## Capillary shielding of a crack tip: statement and conventions

A crack runs along the oxide bond of a wafer pair in humid gas. Liquid condenses behind its tip, fills the gap over a length $L$ and ends in a meniscus. The claim is

$$G_{\rm tip}=G-2\gamma\cos\theta ,$$

where $G$ is the energy release rate supplied by the applied load, $G_{\rm tip}$ is the rate delivered to the tip inside the liquid, $\gamma$ is the liquid–gas surface tension, and $\theta<90^\circ$ is the contact angle measured through the liquid. Humidity does not enter as long as $\gamma\cos\theta$ is the same at the humidities compared.

Conventions:

- Energies and forces are taken per unit length of a straight crack front.
- The wafer pair and its bond are modelled as one isotropic, linear elastic solid in plane strain, loaded in mode I, with $E'=E/(1-\nu^2)$ and $G=K^2/E'$.
- $L$ is small compared with the crack length and all distances to boundaries.
- Pressures are measured from the gas pressure. The liquid is at $-p$, and $p>0$ is called the suction.
- Relative humidity $h$ is the vapour's partial pressure divided by its value over a flat surface of the liquid at the same temperature and gas pressure.

## Derivation 1: suction on the crack faces

**Meniscus.** Let the faces be nearly parallel where the meniscus meets them, at opening $\delta_m$. The meniscus is a circular cylinder of radius $r$, with $\delta_m=2r\cos\theta$. Laplace's law gives $p=\gamma/r$, so

$$p\,\delta_m=2\gamma\cos\theta .$$

**Stress intensity.** Let $u$ be the distance from the meniscus position forward to the tip. A pair of opposite line forces $P$ that open the faces at distance $x$ behind the tip gives the stress intensity $P\sqrt{2/(\pi x)}$. Suction closes the faces, so when it acts over a length $u$ the total is

$$K(u)=K-\int_0^u p\sqrt{\frac{2}{\pi x}}\,dx=K-2p\sqrt{\frac{2u}{\pi}} .$$

The applied $K$ is constant during this change of $u$ because $L$ is small compared with the other lengths. The actual tip has $K_{\rm tip}=K(L)$ and $G_{\rm tip}=K_{\rm tip}^2/E'$.

**Opening at the meniscus.** Add a pair of opening forces $Q$, spread over a narrow strip just on the tip side of the meniscus position. Start with the tip at the meniscus position, $u=0$. The suction and the forces $Q$ then act on opposite sides of an uncut plane and cancel in pairs. Now cut the plane forward to $u=L$ at fixed loads. The potential energy $\Pi$ of solid and loads falls by the integrated energy release rate:

$$\Pi(L)=\Pi(0)-\frac1{E'}\int_0^L\left[K(u)+Q\sqrt{\frac{2}{\pi u}}\right]^2du .$$

This expression uses the line-force form of the $Q$ term. Its part linear in $Q$ is the part needed; the limit $Q\to0$ is taken before the strip width goes to zero, which removes the work of $Q$ on its own displacement. By Castigliano's theorem the opening is $\delta(L)=-\partial\Pi/\partial Q$ at $Q=0$:

$$\delta(L)=\frac{2}{E'}\int_0^L K(u)\sqrt{\frac{2}{\pi u}}\,du
=\frac{4}{E'}\left[K\sqrt{\frac{2L}{\pi}}-\frac{2pL}{\pi}\right].$$

**Shielding.** Since $dK(u)/du=-p\sqrt{2/(\pi u)}$, multiplying the integral by $p$ gives

$$p\,\delta(L)=-\frac{2}{E'}\int_0^L K(u)\frac{dK(u)}{du}\,du=\frac{K^2-K_{\rm tip}^2}{E'}=G-G_{\rm tip}.$$

The meniscus sits where $\delta(L)=\delta_m$. Inserting $p\,\delta_m=2\gamma\cos\theta$ yields

$$G_{\rm tip}=G-2\gamma\cos\theta .$$

As $L$ grows from zero until $K_{\rm tip}=0$, the product $p\,\delta(L)$ rises steadily from zero to $G$. A solution with $K_{\rm tip}>0$ therefore exists, and is unique, when $G>2\gamma\cos\theta$.

**Where the humidity goes.** For an ideal vapour and an incompressible liquid of molar volume $V_m$, equal chemical potentials require $-pV_m=RT\ln h$. Hence

$$p=\frac{RT}{V_m}\ln\frac1h,\qquad
\delta_m=\frac{2\gamma\cos\theta}{p},\qquad
L=\frac{\pi}{8}\left(\frac{K-K_{\rm tip}}{p}\right)^2 .$$

The last relation follows from $K_{\rm tip}=K-2p\sqrt{2L/\pi}$. At fixed $G$, both stress intensities are fixed. Higher humidity lowers $p$, widens the meniscus as $1/p$ and lengthens the zone as $1/p^2$, while $p\,\delta_m$ stays the same.

**Model example.** The temperature is 300 K. The model liquid has assumed values $\gamma=$ 0.07 N/m, $\cos\theta=$ 0.9 and $V_m=$ 18 cm³/mol. The model wafer pair has an assumed $E'=$ 100 GPa and an assumed load $G=$ 1 J/m². Its crack length and distances to boundaries are assumed to be at least 0.2 mm.

| Humidity (%) | Suction $p$ (MPa) | Opening $\delta_m$ (nm) | Zone length $L$ (nm) | $G-G_{\rm tip}$ (J/m²) |
|---:|---:|---:|---:|---:|
| 60 | 70.8 | 1.78 | 33.2 | 0.126 |
| 80 | 30.9 | 4.07 | 174 | 0.126 |
| 90 | 14.6 | 8.63 | 781 | 0.126 |

At 80 percent humidity the tip receives 0.874 J/m², and the other two rows give the same value. In each row $L$ is less than one hundredth of the smallest assumed outer length, and $\delta_m$ is less than one tenth of $L$.

The meniscus condition $\delta(L)=\delta_m$ of Derivation 1, multiplied by $p$, selects the point where $p\,\delta(L)=G-G_{\rm tip}$ equals $2\gamma\cos\theta$. The figure plots $p\,\delta(L)$ against a trial zone length for the three humidities, with $G=$ 1 J/m², $E'=$ 100 GPa and the other model values held fixed. Higher humidity moves the crossing to a longer zone, but every crossing lies at the same height, 0.126 J/m².

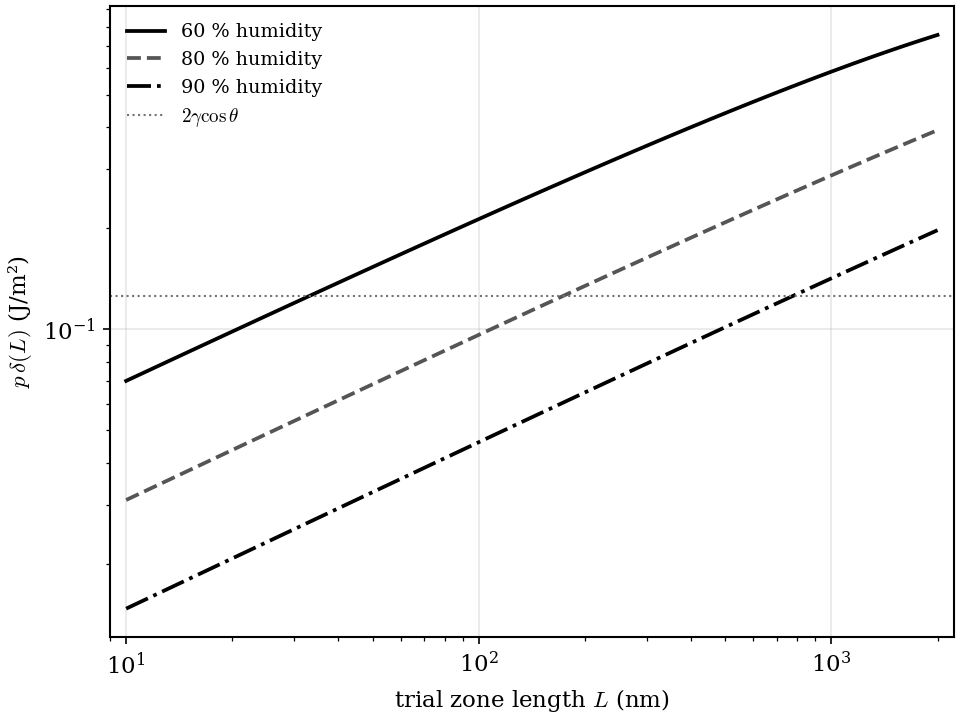

## Derivation 2: free energy of a translating zone

This route uses neither the suction nor the crack opening. Let $\gamma_{SV}$ and $\gamma_{SL}$ be the free energies per area of the solid–gas and solid–liquid interfaces. The gas is a reservoir at fixed temperature and fixed chemical potential of the condensing species.

**The move.** Advance the tip slowly by $da$, and let the meniscus follow by the same $da$. Consider a region that travels with the tip. It is large compared with $L$ and small compared with the crack length and the distances to boundaries. On its boundary the elastic field is the one set by the applied load, so mechanical energy $G\,da$ flows in.

**What stays the same.** The fields in the travelling region move without changing shape, so its elastic energy is constant. The cross-section of the liquid is constant, and so is its bulk grand potential. No net amount of liquid condenses or evaporates. The meniscus keeps its length and its energy.

**What changes.** Measure positions along the crack from a fixed point in the dry part. With the tip at $a$ and the meniscus at $m$, the two faces have the interfacial energy

$$S(a,m)=2\gamma_{SV}\,m+2\gamma_{SL}\,(a-m).$$

The change of $S$ has two parts:

1. At the tip, $a$ increases at fixed $m$. Two wet faces form, at a cost $2\gamma_{SL}\,da$. This cost is paid out of the energy $G_{\rm tip}\,da$ delivered to the tip, together with any dissipation in the bond-breaking process.
2. At the meniscus, $m$ increases at fixed $a$. Two wet strips become dry, at a cost $2(\gamma_{SV}-\gamma_{SL})\,da$.

With a reversible meniscus and no viscous loss, the energy that flows in covers the tip's share and the drying of the faces:

$$G\,da=G_{\rm tip}\,da+2(\gamma_{SV}-\gamma_{SL})\,da .$$

Young's law, $\gamma_{SV}-\gamma_{SL}=\gamma\cos\theta$, turns this into

$$G_{\rm tip}=G-2\gamma\cos\theta .$$

The amount of liquid carried along does not appear in the balance. Humidity sets that amount, so it has no influence on the difference at fixed $\gamma\cos\theta$.

**Griffith limit.** If bond breaking in the liquid is reversible, $G_{\rm tip}=2\gamma_{SL}$. The result then gives $G=2\gamma_{SL}+2\gamma\cos\theta=2\gamma_{SV}$, the reversible work of making the two dry faces that remain behind the zone.

## What each route assumes

**Both routes** assume a straight front, a condensate zone small compared with the other lengths, and a continuous liquid with a curvature-independent $\gamma$. Independence of humidity also requires $\gamma\cos\theta$ to be unchanged between the humidities compared. Adsorption from the vapour can enter through $\gamma_{SV}$; this condition then applies to the resulting $\theta$.

**Derivation 1** further assumes:

- isotropic linear elasticity in plane strain and mode I;
- uniform suction over the whole wetted length;
- nearly parallel faces at the meniscus;
- no other traction from the liquid, so the normal force at the contact line and surface stresses are left out.

It needs the actual contact angle but not Young's law. The relation between $p$ and $h$ serves to find $\delta_m$ and $L$; the shielding follows before that relation is used.

**Derivation 2** further assumes:

- a zone that translates without changing shape;
- a reversible meniscus, hence one contact angle without hysteresis, given by Young's law;
- motion slow enough for equilibrium with the vapour and for zero viscous loss;
- interfacial free energies that do not depend on strain.

It needs no formula for the crack profile, Laplace's law or the relation between suction and humidity.

**Link between the routes.** Hold the tip and the faces fixed and move the meniscus away from the tip by $dL$, with nearly parallel faces. The added liquid costs $p\,\delta_m\,dL$ in grand potential, and wetting the faces gains $2\gamma\cos\theta\,dL$. Equilibrium makes the sum stationary, so $p\,\delta_m=2\gamma\cos\theta$. The work of suction in the first derivation thus equals the cost of drying the faces in the second.